# Lattice constant shift from a change of functional

## The statement

**At "the energy curve".** Take a cubic crystal with static nuclei at zero temperature, and let $E_\lambda(V)$ be its ground-state energy per atom at the volume $V$ per atom. The parameter $\lambda$ labels a family of exchange-correlation functionals, with $\lambda=0$ the starting one. The energy is taken to be smooth in $V$ and $\lambda$. The atomic positions are fixed by symmetry, and $V=a^3/N$ for $N$ atoms in a cubic cell of edge $a$. Primes on energies denote volume derivatives. For the starting curve,

$$P=-E_0',\qquad B=VE_0'',\qquad B'=\frac{dB}{dP},\tag{1}$$

so the prime on $B$ denotes a pressure derivative. Unless an argument is shown, $B$ and $B'$ are taken at the equilibrium volume $V_0$, where $P=0$. We require $B>0$.

**At "a small change of functional".** Write

$$E_\lambda(V)=E_0(V)+\lambda w(V)+O(\lambda^2),$$

and define $\delta E=\lambda w$ and $\delta P=-\delta E'$. The result to be derived is that, to first order in $\lambda$,

$$\frac{\delta a}{a}=\frac{\delta P}{3B},\qquad \delta B=-B'\,\delta P+V_0\,\delta E'',\tag{2}$$

with the right-hand sides evaluated at $V_0$. Here $\delta a$ and $\delta B$ compare the two functionals, each at its own equilibrium. A constant added to $\delta E$ drops out of both.

**At "evaluate the change on the old density".** At fixed $V$ the ground-state density $n_\lambda$ makes the energy functional stationary at fixed electron number. Suppose that $n_\lambda$ is differentiable in $\lambda$. The derivative $\partial E_\lambda/\partial\lambda$ then has an explicit part and a part carried by $\partial n_\lambda/\partial\lambda$. The second is the integral of $\partial n_\lambda/\partial\lambda$ times the functional derivative of the energy. That functional derivative is a constant, the chemical potential, and $\partial n_\lambda/\partial\lambda$ integrates to zero. The explicit part remains:

$$w(V)=\left.\frac{\partial E_{xc}^{\lambda}[n]}{\partial\lambda}\right|_{\lambda=0,\;n=n_0(V)}.\tag{3}$$

The density $n_0(V)$ is the self-consistent density of the starting functional at each volume. Its change with $V$ therefore enters $w'$ and $w''$, although its change with $\lambda$ does not enter $w$.

## First derivation: following the minimum

**At "minimise again".** The equilibrium volume $V_\lambda$ solves

$$E_\lambda'(V_\lambda)=0.\tag{4}$$

Since $E_0''(V_0)=B/V_0$ is not zero, the implicit function theorem gives a unique smooth solution through $V_0$ for small $\lambda$. Differentiating (4) at $\lambda=0$ yields

$$E_0''\,\frac{dV_\lambda}{d\lambda}+w'=0.$$

Multiply by $\lambda$ and insert $E_0''=B/V_0$ and $\lambda w'=-\delta P$:

$$\frac{\delta V}{V_0}=\frac{\delta P}{B}.\tag{5}$$

From $V=a^3/N$ follows $\delta V/V_0=3\,\delta a/a$, which gives the first formula of (2).

**At "acts as a pressure": the sign.** To first order the new equation of state is $P(V)+\delta P(V)$. Its zero lies where the old pressure equals $-\delta P$. A positive $\delta P$ is thus an added internal pressure, and it moves the volume as an external tension of the same size would. The lattice expands when the change of functional lowers the energy more at large volume than at small volume.

**At "the third derivative".** The change of $B$ requires $E_0'''$, which is fixed by $B'$. Differentiate $B=VE_0''$ once directly and once through the pressure, using $dP/dV=-B/V$:

$$E_0''+V_0E_0'''=\frac{dB}{dV}=-\frac{B'B}{V_0}.\tag{6}$$

Solving for the third derivative gives

$$E_0'''=-\frac{(1+B')B}{V_0^2}.\tag{7}$$

**At "the new bulk modulus".** The modulus at the new equilibrium is $B_\lambda=V_\lambda E_\lambda''(V_\lambda)$. It depends on $\lambda$ in three places: the prefactor, the point at which the curvature is taken, and the curve itself. In that order,

$$\delta B=E_0''\,\delta V+V_0E_0'''\,\delta V+V_0\,\delta E''.$$

By (6) the first two terms sum to $-B'B\,\delta V/V_0$, and by (5) this is $-B'\delta P$. This proves the second formula of (2). The term $-B'\delta P$ comes from moving along the old curve, and $V_0\,\delta E''$ is the change of modulus at fixed volume. If $\delta E$ is linear in $V$, the latter vanishes and the change of functional has the same effect on $a$ and $B$ as a constant external pressure $-\delta P$.

**At "to first order": small compared with what?** Define two dimensionless numbers,

$$x=\frac{\delta P}{B},\qquad y=\frac{V_0\,\delta E''}{B},$$

and first take $E_\lambda=E_0+\lambda w$ with no higher term. Put $u=(V_\lambda-V_0)/V_0$, expand (4) through second order, divide by $B$ and use (7):

$$u-\tfrac12(1+B')u^2-x+yu=O(\lambda^3).$$

One iteration gives $u=x+\tfrac12(1+B')x^2-xy$ through second order. With $(1+u)^{1/3}=1+u/3-u^2/9+\dots$ the lattice constant follows:

$$\frac{\delta a}{a}=\frac{x}{3}\left[1+\frac{1+3B'}{6}\,x-y\right]+O(\lambda^3).\tag{8}$$

The second-order term is small against the first when $(1+3B')x/6$ and $y$ are both small against 1 in magnitude. If the energy also contains a term $\lambda^2w_2(V)$, its pressure enters the expansion beside $\delta P$ and adds $-\lambda^2w_2'/(3B)$ to (8).

## Second derivation: bounds on the enthalpy

**At "work at fixed pressure".** This route uses none of (4) to (8). For an external pressure $p$, define the enthalpy per atom

$$H_\lambda(p)=\min_V\,\left[E_\lambda(V)+pV\right],\tag{9}$$

with the minimum taken over a closed interval of volumes. Suppose that it is attained at a single interior volume $\mathcal V_\lambda(p)$, and that $H_\lambda(p)$ and $\mathcal V_\lambda(p)$ are smooth in $p$ and $\lambda$. Then $\mathcal V_0(0)=V_0$.

**At "the enthalpy changes by the same amount as the energy".** Let $D(V)=E_\lambda(V)-E_0(V)$. Using $\mathcal V_0$ as a trial volume for the new functional gives $H_\lambda\le H_0+D(\mathcal V_0)$. Using $\mathcal V_\lambda$ as a trial volume for the old one gives $H_0\le H_\lambda-D(\mathcal V_\lambda)$. Together,

$$D(\mathcal V_\lambda)\le H_\lambda(p)-H_0(p)\le D(\mathcal V_0).\tag{10}$$

Divide by $\lambda$ and let $\lambda\to0$. Both bounds tend to $w(\mathcal V_0)$, because $\mathcal V_\lambda$ tends to $\mathcal V_0$. To first order, therefore,

$$\delta H(p)=\delta E\big(\mathcal V_0(p)\big).\tag{11}$$

The left side is a change at fixed pressure and the right side a change at fixed volume. No shift of the minimum had to be calculated to obtain it.

**At "the volume is a derivative".** Apply the same pair of bounds to a change $\Delta p$ of pressure, for which the added term is $V\Delta p$. The quotient $\Delta H/\Delta p$ lies between the volumes at the two pressures, so in the limit

$$\mathcal V_\lambda(p)=\frac{\partial H_\lambda}{\partial p},\qquad \frac{1}{B_\lambda(p)}=-\frac{\partial\ln\mathcal V_\lambda}{\partial p}.\tag{12}$$

The second relation is the definition of the bulk modulus with pressure as the variable. Write $B(p)$ for its value at $\lambda=0$.

The derivatives with respect to $p$ and $\lambda$ commute, so the change of volume is the pressure derivative of (11):

$$\delta\mathcal V(p)=\frac{d\,\delta H}{dp}=\delta E'\,\frac{d\mathcal V_0}{dp}=(-\delta P)\left(-\frac{\mathcal V_0}{B(p)}\right).$$

Hence

$$\delta\ln\mathcal V(p)=\frac{\delta P\big(\mathcal V_0(p)\big)}{B(p)}.\tag{13}$$

At $p=0$, with $\delta\ln\mathcal V=3\,\delta a/a$, this is the first formula of (2).

**At "differentiate once more".** Equation (13) holds over a range of pressures, so it can be differentiated before $p$ is set to zero. By (12),

$$\delta\!\left(\frac1B\right)=-\frac{d}{dp}\,\frac{\delta P}{B(p)}=-\frac1B\,\frac{d\,\delta P}{dp}+\frac{B'\,\delta P}{B^2}.$$

The chain rule gives, at $p=0$,

$$\frac{d\,\delta P}{dp}=-\delta E''\,\frac{d\mathcal V_0}{dp}=\frac{V_0\,\delta E''}{B}.$$

Since $\delta(1/B)=-\delta B/B^2$, multiplication by $-B^2$ yields $\delta B=V_0\,\delta E''-B'\delta P$, the second formula of (2). In this route $B'$ enters through the pressure dependence of the denominator in (13).

## What each route assumes

**At "both routes".** Both take static nuclei, a smooth family of energy curves, a positive bulk modulus and first order in $\lambda$. Neither assumes a particular equation of state or a constant $B'$. Cubic symmetry reduces the geometry to one length and supplies the factor $1/3$. Stationarity with respect to the density is needed to calculate $\delta E$ by (3); the step from $\delta E$ to (2) does not use it.

**At "the first route".** Its premises are local: a stationary point with positive curvature, and smoothness near that point. It therefore covers a metastable minimum as well as the lowest one. Its inputs for (2) are $E_0''$, $E_0'''$, $\delta E'$ and $\delta E''$ at the single volume $V_0$. Carried one order further, it supplies the measure (8) of the linear range.

**At "the second route".** It needs the minimum in (9) to be the lowest in the chosen interval, since the trial-volume inequalities rest on that. It also needs this minimum to remain unique and smooth over a range of pressures, since (11) is differentiated twice. In return, (13) gives the shift at any pressure in that range.

Where two phases have equal enthalpy and different volumes, uniqueness is lost, and (11) is applied to each phase separately. Keeping their enthalpies equal moves the transition pressure by

$$\delta p_t=-\frac{\delta E_2-\delta E_1}{\mathcal V_2-\mathcal V_1},$$

where the indexes now label the phases, each taken at its own volume at the transition. A difference between constant offsets in $\delta E_1$ and $\delta E_2$ moves $p_t$, although it changes neither phase's lattice constant at a given pressure.

## The gradient coefficient as the parameter

**At "change $\mu$".** Take a generalised gradient approximation (GGA) whose exchange energy per atom is

$$E_x=\int n\,\varepsilon_x(n)\,F(s)\,d^3r,\qquad F(s)=1+\kappa-\frac{\kappa}{1+\mu s^2/\kappa}.$$

The integral runs over the volume of one atom, $\mu$ and $\kappa$ are positive, and in SI units

$$\varepsilon_x=-\frac{3}{4\pi}\,\frac{e^2k_F}{4\pi\epsilon_0},\qquad k_F=(3\pi^2n)^{1/3},\qquad s=\frac{|\nabla n|}{2k_Fn}.$$

Hold $\kappa$ and the correlation functional fixed, and let $\lambda=\delta\mu$. Equation (3) gives $\delta E=G(V)\,\delta\mu$, with

$$G(V)=\int n\,\varepsilon_x(n)\,\frac{s^2}{(1+\mu s^2/\kappa)^2}\,d^3r.\tag{14}$$

For a nonuniform density $G$ is negative, so raising $\mu$ lowers the energy at each volume.

**At "the error is linear in $\mu-\mu_{\rm opt}$".** Suppose that for a given solid some value $\mu_{\rm opt}$ reproduces a chosen static-lattice reference $a_{\rm ref}$. Take that functional as the starting one. Then (2) becomes

$$\frac{a(\mu)-a_{\rm ref}}{a_{\rm ref}}=S\,(\mu-\mu_{\rm opt})+O\big((\mu-\mu_{\rm opt})^2\big),\qquad S=-\frac{G'(V_0)}{3B}.\tag{15}$$

The error is linear at leading order provided $G'(V_0)\neq0$. Both $S$ and $\mu_{\rm opt}$ are defined for one solid at a time.

**At "a larger $\mu$ expands the lattice".** This depends on the slope of $G$, which its negative sign does not fix. For a density containing $Z$ electrons per atom, define a positive number $\sigma(V)$ by

$$G(V)=Z\,\varepsilon_x(Z/V)\,\sigma(V).$$

Put $g=-G(V_0)$, and let $q=d\ln\sigma/d\ln V$ at $V_0$. Since $\varepsilon_x(Z/V)\propto V^{-1/3}$,

$$\delta P=\frac{m\,g}{V_0}\,\delta\mu,\qquad S=\frac{m\,g}{3BV_0},\qquad m=q-\tfrac13.\tag{16}$$

If the density is stretched with the lattice without changing shape, $s$ is unchanged at corresponding points and $G\propto V^{-1/3}$. Then $q=0$, and a larger $\mu$ contracts the lattice. Expansion requires $q>1/3$.

For example, take $n=\bar n\,[1+\eta\sum_{i=1}^3\cos Kr_i]$, with Cartesian coordinates $r_i$, $\bar n=Z/V$ and $K\propto1/a$. To order $\eta^2$, $\sigma$ is the cell average of $s^2$, namely $3\eta^2K^2/(8k_F^2)$ with $k_F$ taken at $\bar n$. The ratio $K/k_F$ is independent of volume, so $q=2\,d\ln\eta/d\ln V$. The lattice expands with $\mu$ if the relative corrugation $\eta$ grows faster than $V^{1/6}$.

**At "largest for soft solids".** At equal $\delta P$ the relative shift is proportional to $1/B$. But $\delta P$ itself depends on the solid, and (16) compares the energy $mg$ with the energy $BV_0$. At equal $Z$, $\sigma(V_0)$ and $q$, one has $g\propto V_0^{-1/3}$ and therefore

$$S\propto\frac{1}{BV_0^{4/3}}.\tag{17}$$

Under these premises the solid with the smaller $BV_0^{4/3}$ has the larger relative shift.

## Two model metals

**At "put in numbers".** Compare a model wiring metal, face-centred cubic with $N=4$, and a soft model metal of alkali type, body-centred cubic with $N=2$. All their parameters are assumed, and the results belong to the models. Both have $Z$ = 1 and $\sigma=\sigma_0(V/V_0)^q$, with $\sigma_0$ = 0.2 and $q$ = 1. The assumed $a$, $B$ and $B'$ head the table. The change of functional is $\delta\mu$ = 0.1.

With $v=V/V_0$, take a Murnaghan starting curve, for which $B'$ is constant, and a change strictly linear in $\delta\mu$:

$$\frac{E_\lambda}{BV_0}=\frac{v}{B'}\left[\frac{v^{-B'}}{B'-1}+1\right]-\frac{x}{m}\,v^m.\tag{18}$$

Here $V_0\,\delta E''=(1-m)\,\delta P$, so $y=(1-m)x$, and (2) gives

$$\frac{\delta B}{B}=-(B'+m-1)\,x=-3(B'+m-1)\,\frac{\delta a}{a}.\tag{19}$$

Without expansion in $x$, the minimum of (18) and the modulus there follow from

$$\frac{1-v^{-B'}}{B'}=x\,v^{m-1},\qquad \frac{B_\lambda}{B}=v^{-B'}+(1-m)\,x\,v^{m-1}.\tag{20}$$

| Quantity | Model wiring metal | Soft model metal |
|---|---|---|
| $a$ (nm), assumed | 0.36 | 0.52 |
| $B$ (GPa), assumed | 140 | 3.5 |
| $B'$, assumed | 5 | 4 |
| $BV_0$ (eV) | 10.2 | 1.54 |
| $g$ (eV) | 0.938 | 0.515 |
| $\delta P$ (GPa) | 0.859 | 0.0783 |
| $\delta a/a$ (%), from (2) | 0.204 | 0.746 |
| $\delta a/a$ (%), from (8) | 0.207 | 0.776 |
| $\delta a/a$ (%), from (20) | 0.207 | 0.778 |
| $\delta B/B$ (%), from (19) | −2.86 | −8.20 |
| $\delta B/B$ (%), from (20) | −2.86 | −8.14 |

The wiring metal is stiffer by a factor of 40, but its $\delta P$ is larger by a factor of 11.0. The first-order relative shift of the soft metal is thus larger by a factor of 3.65, as (17) requires. In both models the lattice expands and softens, and the relative change of $B$ exceeds that of $a$ in magnitude.

The change $\delta\mu$ is varied in the figure, with all assumed parameters held fixed, to compare the linear shift $\delta a/a$ from (2) with the full solution of (20). At the tabulated $\delta\mu$ = 0.1, the linear result falls short by 1.4 % of the full shift for the wiring metal and by 4.1 % for the soft metal. The soft metal, with its larger $x=\delta P/B$, leaves the linear range sooner, and the second-order formula (8) recovers most of the difference over the range shown.

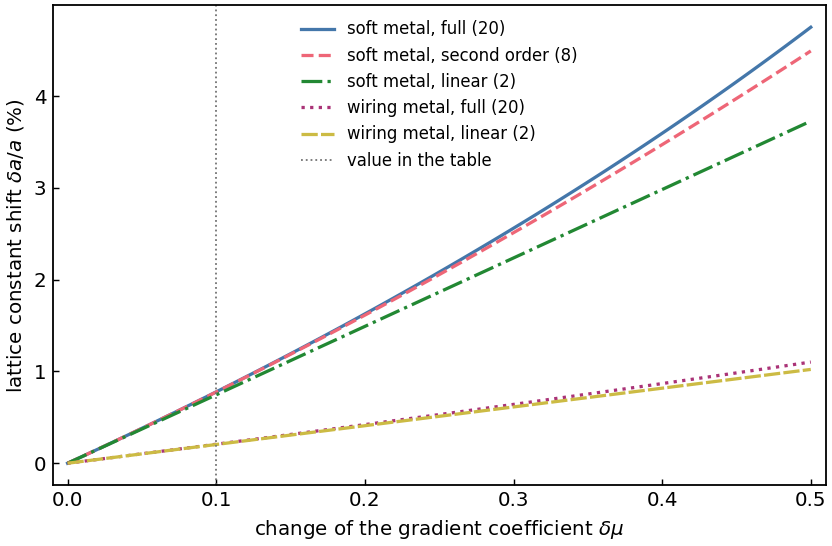

**At "choose the best $\mu$".** By (19), varying $\mu$ moves a model solid along one straight line in the plane of relative errors in $a$ and $B$. At first order, both errors can be removed together if and only if that line passes through the origin.

For two solids with nonzero sensitivities $S_1,S_2$ and optima $\mu_1,\mu_2$, the sum of the squared linear errors (15) is $S_1^2(\mu-\mu_1)^2+S_2^2(\mu-\mu_2)^2$. Setting its derivative to zero gives the best common value and the remaining sum:

$$\mu_*=\frac{S_1^2\mu_1+S_2^2\mu_2}{S_1^2+S_2^2},\qquad \frac{S_1^2S_2^2\,(\mu_1-\mu_2)^2}{S_1^2+S_2^2}.$$

With the sensitivities (16) of the two models, the soft metal carries 93.0 % of the weight in $\mu_*$. The remaining sum is positive whenever $\mu_1\neq\mu_2$, so in that case no single $\mu$ removes both linear lattice errors.